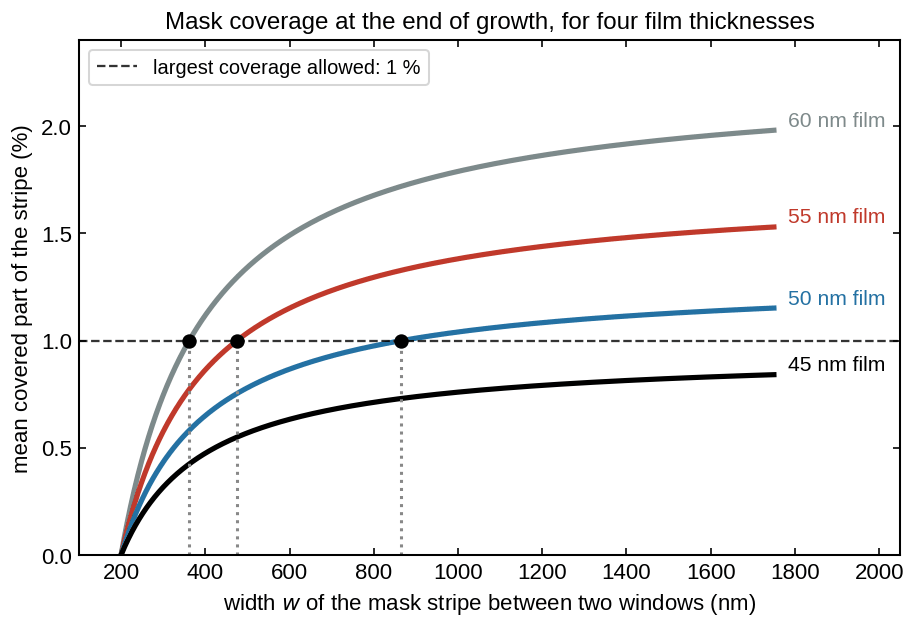

In selective epitaxy, a film grows in windows opened in a mask, and stray nuclei that form on the mask must be kept few. The windows help, because they capture adatoms from the mask beside them. The curves come from a model in which no nucleus forms within a distance $d$ of a window edge, while elsewhere nuclei appear at a constant rate $J$ per unit area and spread as discs. Their radii grow at the same speed $v$ as the film thickens. The common starting point of the four curves is the width at which the two barren strips meet, $w=2d$, so $d$ can be read directly from the axis.

Growing a film of thickness $h$ takes a time $h/v$. For the small coverages drawn here, overlap between discs hardly matters, and the mean covered part of the stripe is

$$X \approx \left(1-\frac{2d}{w}\right)\frac{\pi J h^3}{3v}.$$

The first factor belongs to the mask layout, the second to the growth process. Narrowing the stripe lowers the first, and so buys thickness.

How much room does a design have? Take the 45 nm film. Its curve is still rising at the right-hand end, where $w=1750$ nm and the coverage is about 0.84 %. There the layout factor is $1-200/1750=0.886$, so an infinitely wide stripe would reach $0.84/0.886\approx0.95\,\%$. The black curve therefore never meets the dashed line, and the mask may be as wide as one likes. Yet this freedom rests on a thin margin: an increase of $J/v$ by only about 5 % would lift the ceiling to the limit.

Such a margin is of little use if the nucleation rate is poorly known. The figure can handle the uncertainty without being redrawn. Since $X$ is proportional to $J/v$, doubling that ratio doubles the height of every curve, to within about one per cent of its value, provided $d$ stays the same. Instead of raising the curves, lower the limit: lay a ruler across the figure at 0.5 % and read the new crossings. The black curve, which had no width limit before, now has one. The blue crossing moves from its marker to less than half that width, while the grey one, already on the steep part of its curve, shifts much less. Wide stripes are permitted only where a curve is nearly flat, and there a small error in the rates becomes a large error in the permitted width.

Suppose, then, that a 50 nm film is wanted and that $J/v$ may be up to twice the value assumed in the figure. The ruler meets the blue curve at roughly 325 nm. A stripe of 300 nm leaves some room. Its layout factor is $1-200/300=1/3$, and the curve gives about 0.43 % there, or about 0.86 % with the ratio doubled. If the design is later changed to 55 nm, go up from 300 nm to the red curve and double the reading: the stripe no longer qualifies. The cubic dependence on $h$ has used up the reserve, since $(55/50)^3\approx1.33$.

The same ruler shows what a change of growth conditions is worth. Raising $J$ and $v$ by the same factor shortens the run but leaves every permitted width where it was, as long as $d$ does not change. Slowing growth at fixed $J$ makes matters worse, because the mask is exposed for longer while the final disc sizes for a given film thickness remain the same.

For a real mask, $J/v$ and $d$ must be measured under the intended growth conditions; the values here, $J=10^6\ \mathrm{cm^{-2}\,s^{-1}}$, $v=0.1$ nm/s and $d=100$ nm, are round model inputs. The limit also applies to a mean over much mask area. If a single nucleus can ruin a device, the safer choice in this model lies at the foot of the curves, where the barren strips leave no place for one to form.